# The MINRES residual bound for a spectrum on both sides of zero

The first-order response of a system at a stationary point of its energy obeys a linear equation $Ax=f$, where $A$ is proportional to the Hessian, the matrix of second derivatives. If the energy curves downward in some directions and upward in others, $A$ has eigenvalues of both signs. The minimal residual method, MINRES, solves such an equation by repeated multiplication with $A$. The bound derived here gives a number of multiplications that suffices to reach a prescribed tolerance.

## 1. Premises

1. $A$ is a Hermitian $n\times n$ matrix.
2. Its eigenvalues lie in $S=[-a,-b]\cup[c,d]$, with $0<b<a$ and $0<c<d$. Zero is excluded, so $A$ is invertible.
3. The two intervals have the same length, $a-b=d-c=L$.
4. Norms are Euclidean, no preconditioner is applied, and the arithmetic is free of rounding error.

The residual of an approximate solution $x_k$ is $r_k=f-Ax_k$, and the starting guess $x_0$ has $r_0\neq0$. An invertible Hermitian matrix with eigenvalues of both signs can be made to meet premise 3: enclose its negative and positive eigenvalues in two intervals, then extend the shorter one away from zero until the lengths agree.

## 2. What MINRES minimises

The Krylov space of order $k$ is

$$\mathcal K_k=\operatorname{span}\{r_0,Ar_0,\dots,A^{k-1}r_0\}.$$

The MINRES iterate $x_k$ is defined as the vector in $x_0+\mathcal K_k$ with the smallest residual norm. The spaces are nested, so $\lVert r_k\rVert$ cannot increase with $k$.

To find the cost of a step, build an orthonormal basis from $v_1=r_0/\lVert r_0\rVert$ by orthogonalising $Av_j$ against $v_1,\dots,v_j$ and normalising the remainder to give $v_{j+1}$. For $i<j-1$, Hermiticity gives $v_i^\dagger Av_j=(Av_i)^\dagger v_j=0$, because $Av_i$ lies in $\mathcal K_{i+1}$ and $v_j$ is orthogonal to that space. Hence $Av_j$ is a combination of $v_{j-1}$, $v_j$ and $v_{j+1}$, which is the Lanczos recurrence.

With the first $k$ basis vectors as the columns of $Q_k$, the recurrence reads $AQ_k=Q_{k+1}H_k$, where $H_k$ is tridiagonal with $k+1$ rows and $k$ columns. Writing $x_k=x_0+Q_k\xi$ and using the orthonormality of the columns gives

$$\lVert r_k\rVert=\min_\xi\big\lVert\,\lVert r_0\rVert e_1-H_k\xi\,\big\rVert ,$$

where $e_1$ is the first unit vector. Each step therefore takes one product with $A$ and the solution of a small least-squares problem. If the remainder vanishes at step $k$, the invertible matrix $A$ maps $\mathcal K_k$ onto itself, so $r_0$ lies in $A\mathcal K_k$ and $r_k=0$.

## 3. From vectors to polynomials

Every vector in $\mathcal K_k$ has the form $s(A)r_0$, with $s$ a polynomial of degree at most $k-1$. The residual of $x_0+s(A)r_0$ is

$$r_0-As(A)r_0=p(A)r_0,\qquad p(\lambda)=1-\lambda s(\lambda).$$

As $s$ varies, $p$ runs through the set $\mathcal P_k$ of polynomials of degree at most $k$ with $p(0)=1$.

By the spectral theorem, $A$ has orthonormal eigenvectors $\psi_i$ with real eigenvalues $\lambda_i$. Expand $r_0=\sum_i\gamma_i\psi_i$. Since $p(A)\psi_i=p(\lambda_i)\psi_i$,

$$\lVert r_k\rVert^2=\min_{p\in\mathcal P_k}\sum_i|\gamma_i|^2\,|p(\lambda_i)|^2 . \tag{1}$$

The polynomial thus multiplies each eigencomponent of the starting residual by the factor $p(\lambda_i)$. Replace each factor by its largest magnitude on $S$ and use $\sum_i|\gamma_i|^2=\lVert r_0\rVert^2$. For any trial polynomial $p$ in $\mathcal P_k$,

$$\frac{\lVert r_k\rVert}{\lVert r_0\rVert}\le\max_{\lambda\in S}|p(\lambda)| . \tag{2}$$

The problem is now to construct a polynomial that equals 1 at the origin and is small on both intervals.

## 4. Folding two intervals onto one

Consider the parabola

$$q(\lambda)=(\lambda+b)(\lambda-c).$$

It vanishes at the inner edges $-b$ and $c$. Its vertex lies between them, so it rises monotonically from zero as $\lambda$ moves outward through either interval. At the outer edges,

$$q(d)=(d+b)(d-c),\qquad q(-a)=(a+c)(a-b).$$

Premise 3 gives $d-c=a-b$ and also $d+b=a+c$, so these two values are equal. Substituting $a=b+d-c$ shows that

$$ad-bc=bd+d^2-cd-bc=(d+b)(d-c).$$

The parabola therefore maps each interval onto the same range, $[0,\,ad-bc]$. The rescaled variable

$$z(\lambda)=1-\frac{2(\lambda+b)(\lambda-c)}{ad-bc} \tag{3}$$

maps each interval onto $[-1,1]$, with the inner edges going to $+1$ and the outer edges to $-1$. The origin goes to

$$z_*=z(0)=\frac{ad+bc}{ad-bc}=\frac{K^2+1}{K^2-1},\qquad K=\sqrt{\frac{ad}{bc}} . \tag{4}$$

Here $K$ is the geometric mean of the edge ratios $a/b$ and $d/c$. Both exceed 1, so $K>1$ and $z_*>1$: the origin lands outside the image of the spectrum.

## 5. The Chebyshev polynomial and the bound

The Chebyshev polynomials are defined by $T_0=1$, $T_1=z$ and $T_{m+1}=2zT_m-T_{m-1}$, so $T_m$ has degree $m$. Put $z=(y+y^{-1})/2$. The sequence $(y^m+y^{-m})/2$ obeys the same recurrence with the same two starting values, and hence

$$T_m\!\left(\frac{y+y^{-1}}{2}\right)=\frac{y^m+y^{-m}}{2}. \tag{5}$$

Taking $y=e^{i\theta}$ gives $T_m(\cos\theta)=\cos m\theta$, so $|T_m|\le1$ on $[-1,1]$.

Let $m=\lfloor k/2\rfloor$, the integer part of $k/2$, and choose the trial polynomial

$$p(\lambda)=\frac{T_m\big(z(\lambda)\big)}{T_m(z_*)} .$$

Its degree is $2m\le k$ because $z$ is quadratic, and $p(0)=1$, so it belongs to $\mathcal P_k$. On $S$ its numerator is at most 1 in magnitude, and (2) bounds the residual ratio by $1/T_m(z_*)$.

To evaluate the denominator, define

$$\rho=\frac{K-1}{K+1}=\frac{\sqrt{ad}-\sqrt{bc}}{\sqrt{ad}+\sqrt{bc}},\qquad 0<\rho<1 .$$

Then

$$\frac{\rho+\rho^{-1}}{2}=\frac{(K-1)^2+(K+1)^2}{2(K^2-1)}=z_* ,$$

and (5) with $y=\rho$ gives $T_m(z_*)=(\rho^m+\rho^{-m})/2$. It follows that

$$\frac{\lVert r_k\rVert}{\lVert r_0\rVert}\le\frac{1}{T_m(z_*)}=\frac{2\rho^m}{1+\rho^{2m}} . \tag{6}$$

Dropping the positive term $\rho^{2m}$ from the denominator gives the result, valid under premises 1 to 4 for every starting residual:

$$\boxed{\;\frac{\lVert r_k\rVert}{\lVert r_0\rVert}\le2\left(\frac{\sqrt{ad}-\sqrt{bc}}{\sqrt{ad}+\sqrt{bc}}\right)^{\lfloor k/2\rfloor}\;} \tag{7}$$

For a relative tolerance $0<\varepsilon<1$, the right side of (7) is at most $\varepsilon$ once $m\ln(1/\rho)\ge\ln(2/\varepsilon)$. Moreover, $\ln(1/\rho)=2\operatorname{artanh}(1/K)\ge2/K$. With $\lceil\cdot\rceil$ denoting rounding up, a sufficient number of steps is

$$k_\varepsilon=2\left\lceil\frac{\ln(2/\varepsilon)}{\ln(1/\rho)}\right\rceil<K\ln\frac2\varepsilon+2 . \tag{8}$$

## 6. Linear and square-root growth of the step count

### A positive spectrum

Write $\kappa=d/c$. If all eigenvalues lie in $[c,d]$, the linear function

$$\zeta(\lambda)=\frac{d+c-2\lambda}{d-c}$$

maps them into $[-1,1]$ without folding. Its value at the origin, $(\kappa+1)/(\kappa-1)$, is (4) with $K$ replaced by $\sqrt\kappa$. The trial polynomial $T_k(\zeta(\lambda))/T_k(\zeta(0))$ has degree $k$, and the steps of Section 5 give

$$\frac{\lVert r_k\rVert}{\lVert r_0\rVert}\le2\tau^k,\qquad\tau=\frac{\sqrt\kappa-1}{\sqrt\kappa+1}. \tag{9}$$

The tolerance is reached in fewer than $\tfrac12\sqrt\kappa\,\ln(2/\varepsilon)+1$ steps.

### A symmetric spectrum

Now let $a=d$ and $b=c$. Then $K=\kappa$, which is the condition number of $A$ when $c$ and $d$ are its smallest and largest eigenvalue magnitudes. Equations (7) and (8) become

$$\frac{\lVert r_k\rVert}{\lVert r_0\rVert}\le2\left(\frac{\kappa-1}{\kappa+1}\right)^{\lfloor k/2\rfloor},\qquad k_\varepsilon<\kappa\ln\frac2\varepsilon+2 . \tag{10}$$

The map (3) reduces to $z=(d^2+c^2-2\lambda^2)/(d^2-c^2)$, which is the linear map for the interval $[c^2,d^2]$ applied to $\lambda^2$. The trial polynomial is therefore that of the positive matrix $A^2$. Its edge ratio $\kappa^2$ turns $\sqrt\kappa$ into $\kappa$, and each power of $A^2$ costs two products with $A$.

### The linear growth is attained

To show that the worst case needs this many steps up to a constant factor, we construct a problem for which (6) is an equality. Fix $m\ge1$ and take the increasing points

$$\mu_j=\tfrac12\left[d^2+c^2-(d^2-c^2)\cos\frac{j\pi}{m}\right],\qquad j=0,\dots,m .$$

Let $A$ have the eigenvalues $\pm\sqrt{\mu_j}$, which lie in $S$ and at which $T_m(z)=(-1)^j$. Give both members of pair $j$ the weight $|\gamma|^2=w_j/2$, with $\sum_jw_j=1$ so that $\lVert r_0\rVert=1$.

Split any trial polynomial into even and odd parts, $p(\lambda)=p_{\rm e}(\lambda^2)+\lambda p_{\rm o}(\lambda^2)$. The cross terms cancel within each pair, and the sum in (1) becomes

$$\sum_jw_j\left[\,|p_{\rm e}(\mu_j)|^2+\mu_j|p_{\rm o}(\mu_j)|^2\right].$$

The condition $p(0)=1$ does not involve $p_{\rm o}$, so the minimum is reached with $p_{\rm o}=0$. Step $2m+1$ then gains nothing over step $2m$, in agreement with the exponent $\lfloor k/2\rfloor$.

At both steps $p_{\rm e}$ has degree at most $m$. Lagrange interpolation through the $m+1$ points, evaluated at zero, gives

$$1=p_{\rm e}(0)=\sum_j\ell_j\,p_{\rm e}(\mu_j),\qquad\ell_j=\prod_{i\ne j}\frac{\mu_i}{\mu_i-\mu_j}.$$

The product contains $j$ negative factors, so $\ell_j$ has the sign $(-1)^j$. The same interpolation applied to $T_m(z)$, a polynomial of degree $m$ in $\lambda^2$, gives $T_m(z_*)=\sum_j|\ell_j|$. Choose $w_j=|\ell_j|/T_m(z_*)$. The Cauchy–Schwarz inequality then yields

$$1\le\Big(\sum_j|\ell_j|\Big)\sum_j|\ell_j|\,|p_{\rm e}(\mu_j)|^2=T_m(z_*)^2\sum_jw_j|p_{\rm e}(\mu_j)|^2 .$$

Thus $\lVert r_k\rVert\ge1/T_m(z_*)$, and (6) holds with equality for this problem.

A step count that guarantees the tolerance for matrices of any size with spectrum in $S$ must therefore satisfy $T_m(z_*)=\cosh[m\ln(1/\rho)]\ge1/\varepsilon$. Since $\ln(1/\rho)=\ln[1+2/(\kappa-1)]\le2/(\kappa-1)$, this requires

$$k\ge2m\ge(\kappa-1)\operatorname{arcosh}\frac1\varepsilon . \tag{11}$$

By (10) and (11), the worst-case step count for a symmetric spectrum grows linearly in $\kappa$ at fixed tolerance.

### A single negative eigenvalue

Suppose the spectrum consists of one negative eigenvalue $-b$ and positive eigenvalues in $[c,d]$. For $k\ge1$, take the trial polynomial

$$p(\lambda)=\left(1+\frac\lambda b\right)\frac{T_{k-1}(\zeta(\lambda))}{T_{k-1}(\zeta(0))}.$$

The first factor removes the negative eigenvalue from the sum (1) and is at most $1+d/b$ on $[c,d]$. The second factor is bounded there as in (9). Hence

$$\frac{\lVert r_k\rVert}{\lVert r_0\rVert}\le2\left(1+\frac db\right)\tau^{k-1}, \tag{12}$$

and $1+\lceil\ln[2(1+d/b)/\varepsilon]/\ln(1/\tau)\rceil$ steps suffice. An isolated negative eigenvalue thus leaves the rate $\tau$ of the positive spectrum in place and adds a number of steps logarithmic in $1+d/b$.

## 7. Illustration: the orbital Hessian of stretched H₂

### The model

We treat a model hydrogen molecule in atomic units, with energies in hartree and lengths in bohr. All its parameters are assumed, and the results are the model's.

Two atoms a distance $R$ apart each carry one valence orbital of energy zero and $M$ higher orbitals, all real and orthonormal. A hopping element $-t$ couples the valence orbitals into a bonding orbital $g$ of energy $-t$ and an antibonding orbital $u$ of energy $+t$. The higher orbitals have no hopping, and their energies above $g$ are equally spaced from $\Delta_1$ to $\Delta_M$ on each atom.

The two electrons repel with energy $U$ when on the same atom and $V$ when on different atoms, whichever orbitals they occupy. The assumed distance dependence is

$$t=t_0e^{-R/R_0},\qquad V=\left(R^2+U^{-2}\right)^{-1/2}.$$

In the Hartree–Fock state, the electron of spin $\sigma$ (up or down) occupies an orbital proportional to $g+\sum_\nu x_{\nu\sigma}\chi_\nu$. Here $\chi_\nu$ runs over $u$ and the $2M$ higher orbitals, and the amplitudes $x_{\nu\sigma}$ are real. The point $x=0$ is the restricted state, with both electrons in $g$.

Let $P_\sigma$ be the probability of finding electron $\sigma$ on the left atom minus that on the right. The electrons share an atom with probability $(1+P_\uparrow P_\downarrow)/2$, and opposite spins have no exchange energy. With $h$ the one-electron Hamiltonian, the electronic energy is

$$E=\langle h\rangle_\uparrow+\langle h\rangle_\downarrow+\frac{U+V}{2}+\frac{U-V}{2}P_\uparrow P_\downarrow .$$

To second order, $\langle h\rangle_\sigma=-t+\sum_\nu\Delta_\nu x_{\nu\sigma}^2$, where $\Delta_u=2t$. To first order, $P_\sigma=2x_{u\sigma}$. The energy through second order is therefore

$$E=E_0+\sum_{\nu\sigma}\Delta_\nu x_{\nu\sigma}^2+2(U-V)x_{u\uparrow}x_{u\downarrow}\equiv E_0+x^{\mathsf T}Ax .$$

There is no linear term, so the restricted state is stationary. We call $A$, which is half the matrix of second derivatives, the orbital Hessian. It is diagonal in the higher orbitals, and its block for the amplitudes $x_{u\uparrow},x_{u\downarrow}$ is

$$\begin{pmatrix}2t&U-V\\U-V&2t\end{pmatrix},\qquad\lambda_\pm=2t\pm(U-V).$$

The eigenvalue $\lambda_-$ belongs to $x_{u\uparrow}=-x_{u\downarrow}$, which shifts the two spins toward opposite atoms. It falls monotonically from $2t_0$ at $R=0$ toward $-U$ at large $R$. Its single zero is the Coulson–Fischer point, beyond which the restricted state is a saddle.

For the right-hand side, apply a weak one-electron perturbation to the spin-up electron, with the same assumed matrix element $\eta$ between $g$ and every $\chi_\nu$. It adds the linear term $2\eta\sum_\nu x_{\nu\uparrow}$ to the energy. Stationarity to first order in $\eta$ gives $Ax=f$, with $f_{\nu\uparrow}=-\eta$ and $f_{\nu\downarrow}=0$. From the start $x_0=0$, the weights $|\gamma|^2$ in (1) are $\eta^2/2$ for each of $\lambda_\pm$ and a total of $2\eta^2$ for each higher level. The strength $\eta$ cancels from the residual ratio.

### The numbers

Assume $U$ = 0.6 hartree, $t_0$ = 0.6 hartree and $R_0$ = 1.5 bohr. Assume also $M$ = 100 levels from $\Delta_1$ = 0.5 to $\Delta_M$ = 3 hartree, which gives 402 unknowns. The Coulson–Fischer point of the model lies at 2.34 bohr.

At $R$ = 4 bohr, beyond that point, $t$ = 0.0417 hartree and $V$ = 0.231 hartree. The inner edges of the spectrum are $b=-\lambda_-$ = 0.286 hartree and $c=\lambda_+$ = 0.453 hartree, and the upper edge is $d=\Delta_M$. Premise 3 is met by extending the negative side to $a=b+d-c$ = 2.83 hartree.

These edges give $K$ = 8.11 and $\rho$ = 0.780. The positive interval has $\kappa$ = 6.63 and $\tau$ = 0.440. The table compares the three bounds with the MINRES residual ratio, obtained by solving the least-squares problem (1).

| Step $k$ | MINRES residual ratio | Bound (6) | Bound (7) | Bound (12) |
|---|---|---|---|---|
| 4 | 0.105 | 0.888 | 1.22 | 1.96 |
| 8 | 0.0125 | 0.652 | 0.742 | 0.0740 |
| 12 | 5.00 × 10⁻⁴ | 0.430 | 0.452 | 0.00278 |
| 16 | 2.07 × 10⁻⁵ | 0.270 | 0.275 | 1.05 × 10⁻⁴ |

The residual lies below all three bounds in every row. For the tolerance $\varepsilon$ = 0.0001, equation (8) guarantees convergence within 80 steps for any Hermitian matrix with its spectrum in these two intervals. The model Hessian has a single negative eigenvalue, so (12) also applies and lowers the guarantee to 17 steps. The computed residual is below the tolerance at step 16.

Compared with the two-interval bounds (6) and (7), the single-eigenvalue bound (12) follows the MINRES residual ratio much more closely as $k$ grows, as the figure shows for the model at $R$ = 4 bohr. The two-interval bounds drop only at every second step and merge into one staircase, with an average factor per step of $\sqrt\rho$ = 0.883. Bound (12) starts higher but falls by the factor $\tau$ = 0.440 per step, and the computed points run nearly parallel to it from step 8 on.

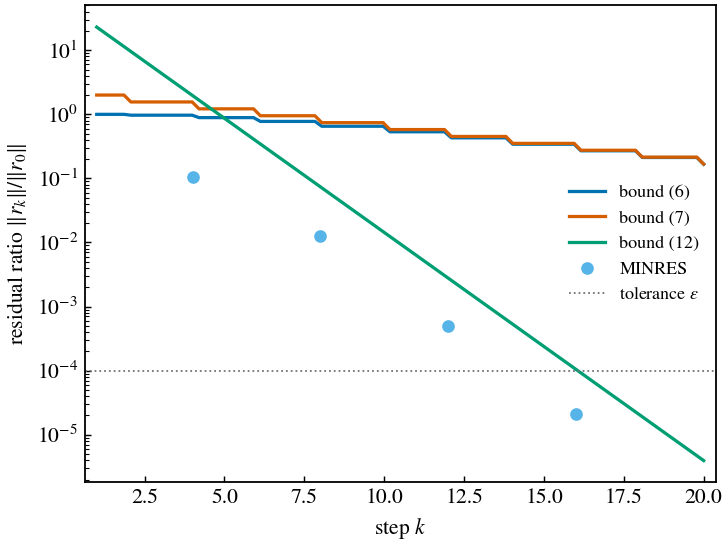

